Dear colleague,

A sharp cutoff $R$ on the exchange interaction of a free-electron metal leaves out an energy that falls as $R^{-2}$. The seven problems below derive this law, turn it into a range for a chosen error, and apply it to sodium.

**Conventions.** Formulas are in Hartree atomic units: lengths in $a_0$, energies in $E_h$. The metal is an infinite, unpolarised electron gas of density $n$ on a uniform neutralising background. Its state is the determinant in which every plane wave with $|\mathbf k|<k_F$ holds two electrons, at zero temperature. The density matrix $\gamma$ is summed over spin, so $\gamma(\mathbf r,\mathbf r)=n$. I write $r$ for the distance between the two points, $x=k_Fr$ and $X=k_FR$. The spherical Bessel functions are

$$j_0(x)=\frac{\sin x}{x},\qquad j_1(x)=\frac{\sin x}{x^2}-\frac{\cos x}{x}.$$

## Problem 1. The density matrix

Find $\gamma(r)$ and its decay at large distance.

**Solution.** Two electrons per plane wave give

$$\gamma(r)=\frac{2}{(2\pi)^3}\int_{k<k_F}e^{i\mathbf k\cdot\mathbf r}\,d^3k .$$

The angular integral of the exponential is $4\pi\sin(kr)/(kr)$, hence

$$\gamma(r)=\frac{1}{\pi^2r}\int_0^{k_F}k\sin(kr)\,dk=\frac{\sin x-x\cos x}{\pi^2r^3}.$$

At $r\to0$ the numerator tends to $x^3/3$, which gives $n=k_F^3/(3\pi^2)$. With this density and the definition of $j_1$,

$$\gamma(r)=3n\,\frac{j_1(k_Fr)}{k_Fr}.$$

To read off the decay, multiply by $x^2$:

$$x^2\gamma=3n\left(\frac{\sin x}{x}-\cos x\right).$$

The first term in the bracket vanishes at large $x$, while the second keeps oscillating between $-1$ and $1$. The density matrix therefore oscillates under an envelope $3n/(k_Fr)^2$. Its decay is algebraic, as $r^{-2}$.

## Problem 2. Exchange inside a cutoff

Express the exchange energy per electron from pairs closer than $R$ as a one-dimensional integral.

**Solution.** For each spin $\sigma$ the Hartree-Fock exchange energy is

$$-\frac12\iint\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

Here $\gamma_\sigma=\gamma/2$. The two spins together give the prefactor $-\frac12\cdot2\cdot\frac14=-\frac14$. In a uniform gas one integration yields the volume, and division by the number of electrons leaves

$$e_x(R)=-\frac{1}{4n}\int_{r<R}\frac{\gamma(r)^2}{r}\,d^3r=-\frac{\pi}{n}\int_0^R r\,\gamma(r)^2\,dr .$$

Insert $\gamma$ from Problem 1 and change the variable to $x$:

$$e_x(R)=-\frac{9\pi n}{k_F^2}\int_0^{X}\frac{j_1(x)^2}{x}\,dx=-\frac{3k_F}{\pi}\int_0^{X}\frac{j_1(x)^2}{x}\,dx .$$

The last step used $n=k_F^3/(3\pi^2)$.

## Problem 3. The missing fraction in closed form

Evaluate the integral, find the full exchange energy, and give the fraction $f(X)$ that the cutoff leaves out.

**Solution.** The Bessel functions obey

$$j_0'=-j_1,\qquad j_1'=j_0-\frac{2j_1}{x}.$$

Differentiate the sum of their squares:

$$\frac{d}{dx}\left(j_0^2+j_1^2\right)=-2j_0j_1+2j_1j_0-\frac{4j_1^2}{x}=-\frac{4j_1^2}{x}.$$

The integrand of Problem 2 is thus a total derivative. Since $j_0(0)=1$ and $j_1(0)=0$,

$$\int_0^X\frac{j_1^2}{x}\,dx=\frac{1-j_0(X)^2-j_1(X)^2}{4}.$$

For $X\to\infty$ both functions vanish and the integral becomes $1/4$. The full exchange energy per electron is

$$e_x=-\frac{3k_F}{4\pi}.$$

The missing fraction is what remains after the part inside $R$ has been removed:

$$f(X)=\frac{e_x-e_x(R)}{e_x}=j_0(X)^2+j_1(X)^2 .$$

Its derivative is $-4j_1^2/X$, which is never positive and vanishes at isolated points for $X>0$. So $f$ falls strictly from 1 towards 0, although $\gamma$ itself oscillates.

## Problem 4. The truncation error at large range

Find the leading missing energy and bound its correction. Then decide whether a zero of $\gamma$ is a safe place to cut.

**Solution.** Write out the squares. The terms $\sin^2X/X^2$ and $\cos^2X/X^2$ add up to $1/X^2$, and

$$X^2f(X)=1-\frac{\sin2X}{X}+\frac{\sin^2X}{X^2}.$$

It follows that

$$\left|X^2f(X)-1\right|\le\frac1X+\frac1{X^2}.$$

The leading fraction is $1/(k_FR)^2$. The missing energy per electron, defined as full minus truncated, is then

$$\Delta e_x=e_x-e_x(R)\simeq-\frac{3k_F}{4\pi}\,\frac{1}{(k_FR)^2}=-\frac{3}{4\pi k_FR^2}.$$

The omitted contribution is negative, so the truncated energy lies above the full one.

The power can be counted directly. The squared density matrix supplies $r^{-4}$, the spherical shell $r^2$ and the Coulomb interaction $r^{-1}$. Their product $r^{-3}$ integrates to $R^{-2}$.

Now take a zero of $\gamma$ at $X_0>0$. There $j_1(X_0)=0$, which means $\tan X_0=X_0$ and $\sin^2X_0=X_0^2/(1+X_0^2)$. The missing fraction is

$$f(X_0)=j_0(X_0)^2=\frac{1}{1+X_0^2}.$$

This is positive. The first zero, $X_0=$ 4.493, still leaves out 4.72 percent of the exchange energy. A single vanishing element of $\gamma$ does not show that the more distant pairs can be dropped. The missing fraction $f(X)$ measures what they contribute.

The missing fraction falls in gentle steps around the line $1/X^2$ and draws closer to it as the cutoff grows. At the first zero of $\gamma$, marked by the vertical line, the curve is momentarily flat but still well above zero. Both the full $f(X)$ and its leading form are plotted against $X=k_FR$ on logarithmic axes, so the curves hold for any density of the gas.

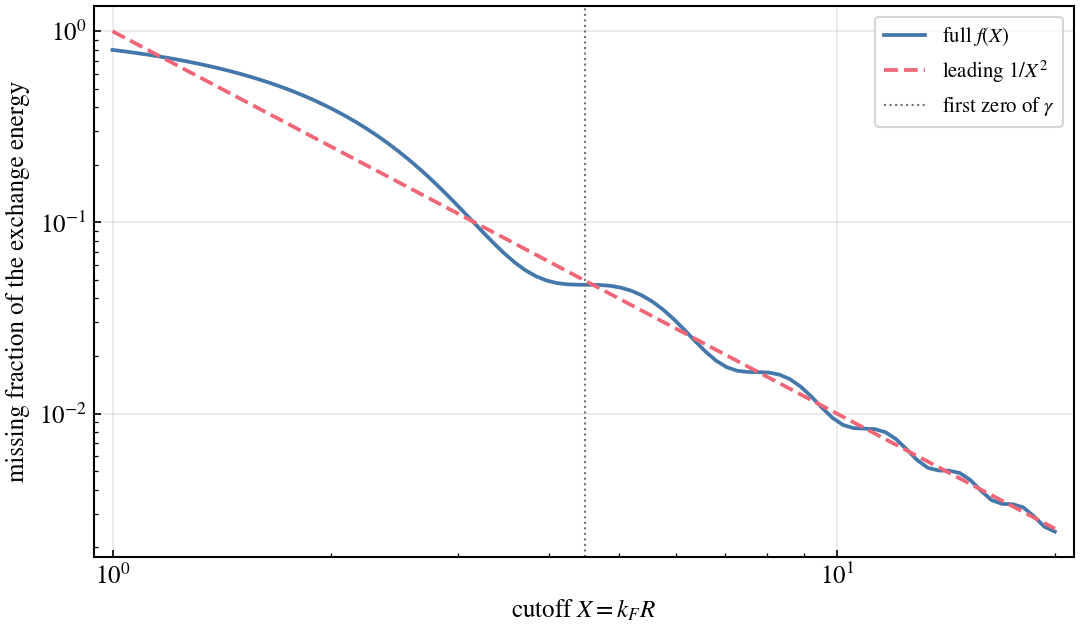

## Problem 5. Range and pair count for a chosen error

Let $\varepsilon$ be the allowed missing fraction, with $0<\varepsilon<1$. How do the range and the number of partners inside it grow as $\varepsilon\to0$?

**Solution.** Because $f$ is continuous and falls strictly from 1 to 0, the condition $f(X)=\varepsilon$ has one solution $X(\varepsilon)$. This solution tends to infinity as $\varepsilon\to0$. The bound of Problem 4 then gives $\varepsilon X^2\to1$, and so

$$R(\varepsilon)\simeq\frac{1}{k_F}\,\varepsilon^{-1/2}.$$

Define the partner count $M$ as the density times the volume of the cutoff sphere:

$$M=n\,\frac{4\pi R^3}{3}=\frac{4(k_FR)^3}{9\pi}\simeq\frac{4}{9\pi}\,\varepsilon^{-3/2}.$$

For $N$ electrons in the bulk there are $NM$ ordered pairs. At a fixed error per electron this count is linear in $N$, with a prefactor that grows as $\varepsilon^{-3/2}$. Reducing $\varepsilon$ by a factor of 4 doubles the leading range and multiplies the leading pair count by 8.

The envelope of $|\gamma|/n$ at the cutoff is $3/X^2\simeq3\varepsilon$. A threshold $\tau$ on this envelope therefore corresponds to a missing fraction of $\tau/3$ at leading order.

## Problem 6. Comparison with exponential decay

Consider a closed-shell comparison system of mean density $\bar n$ and exchange energy $\bar e_x$ per electron. Its density matrix is assumed to obey

$$|\gamma(\mathbf r,\mathbf r')|\le C\,e^{-\kappa|\mathbf r-\mathbf r'|}$$

beyond some fixed distance, with positive constants $C$ and $\kappa$. What range suffices for a missing fraction $\varepsilon$?

**Solution.** Let $R$ exceed the fixed distance. The expression of Problem 2, applied to pairs farther apart than $R$, bounds the missing energy per electron:

$$|\Delta\bar e_x|\le\frac{\pi C^2}{\bar n}\int_R^\infty s\,e^{-2\kappa s}\,ds=\frac{\pi C^2}{4\kappa^2\bar n}\,(1+y)e^{-y},\qquad y=2\kappa R .$$

It suffices that the right-hand side equals $\varepsilon|\bar e_x|$. This condition reads

$$(1+y)e^{-y}=\eta,\qquad \eta=\frac{4\kappa^2\bar n|\bar e_x|}{\pi C^2}\,\varepsilon .$$

For $\eta<1$ it has one positive solution, since the left-hand side has the derivative $-ye^{-y}$ and falls from 1 to 0. Taking the logarithm gives

$$y-\ln(1+y)=\ln\frac1\eta .$$

As $\eta\to0$, $y$ grows without limit and $\ln(1+y)/y$ vanishes. Hence $y\simeq\ln(1/\eta)$. Since $\eta$ is proportional to $\varepsilon$, a sufficient range is

$$R\simeq\frac{1}{2\kappa}\ln\frac1\varepsilon$$

at leading order. The metal's range $\varepsilon^{-1/2}/k_F$ outgrows it, because $\sqrt{\varepsilon}\,\ln(1/\varepsilon)\to0$.

For a numerical comparison, let $\eta$ fall from an assumed 0.01 to an assumed 10⁻⁶. The solution $y$ rises from 6.64 to 16.7, so the sufficient range grows by a factor of 2.51. The same reduction of $\varepsilon$ multiplies the metal's leading range by 100.

## Problem 7. Sodium

Represent Na by the electron gas above with the given density parameter $r_s=$ 3.93, in units of $a_0$. Find the exchange range for missing energies $\delta=|\Delta e_x|$ of 10, 1 and 0.1 meV per electron.

**Solution.** The parameter $r_s$ is the radius of a sphere that holds one electron on average, so $n=3/(4\pi r_s^3)$. Together with $k_F^3=3\pi^2n$ this gives

$$k_F=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}.$$

The result is $k_F=$ 0.488 $a_0^{-1}$, or 9.23 nm$^{-1}$. The full exchange energy per electron, $-3k_F/(4\pi)$, is −3.17 eV.

Each allowed energy defines a fraction $\varepsilon=\delta/|e_x|$. The leading range follows from Problem 4:

$$R\simeq\frac{1}{k_F\sqrt\varepsilon}=\sqrt{\frac{3}{4\pi k_F\,\delta}} .$$

The second form has $\delta$ in $E_h$ and lengths in $a_0$. For comparison, the full condition $j_0(X)^2+j_1(X)^2=\varepsilon$ is solved numerically for $X$, and $R=X/k_F$. The partner count $M=4X^3/(9\pi)$ uses this numerical solution.

| $\delta$ (meV per electron) | $\varepsilon$ | Leading $R$ (nm) | $R$ from full condition (nm) | Partners $M$ |
|---|---|---|---|---|
| 10 | 0.00315 | 1.93 | 1.98 | 862 |
| 1 | 3.15 × 10⁻⁴ | 6.10 | 6.12 | 2.54 × 10⁴ |
| 0.1 | 3.15 × 10⁻⁵ | 19.3 | 19.3 | 8.05 × 10⁵ |

The first zero of the density matrix lies at $r=X_0/k_F=$ 0.487 nm. By Problem 4, a cut at that distance would leave out 150 meV per electron, more than any of the three allowed energies.

These numbers belong to the uniform-gas model of Na with the bare Coulomb interaction and a sharp cutoff. Within it, the range for a missing fraction $\varepsilon$ grows as $\varepsilon^{-1/2}$, and the pair count per electron as $\varepsilon^{-3/2}$.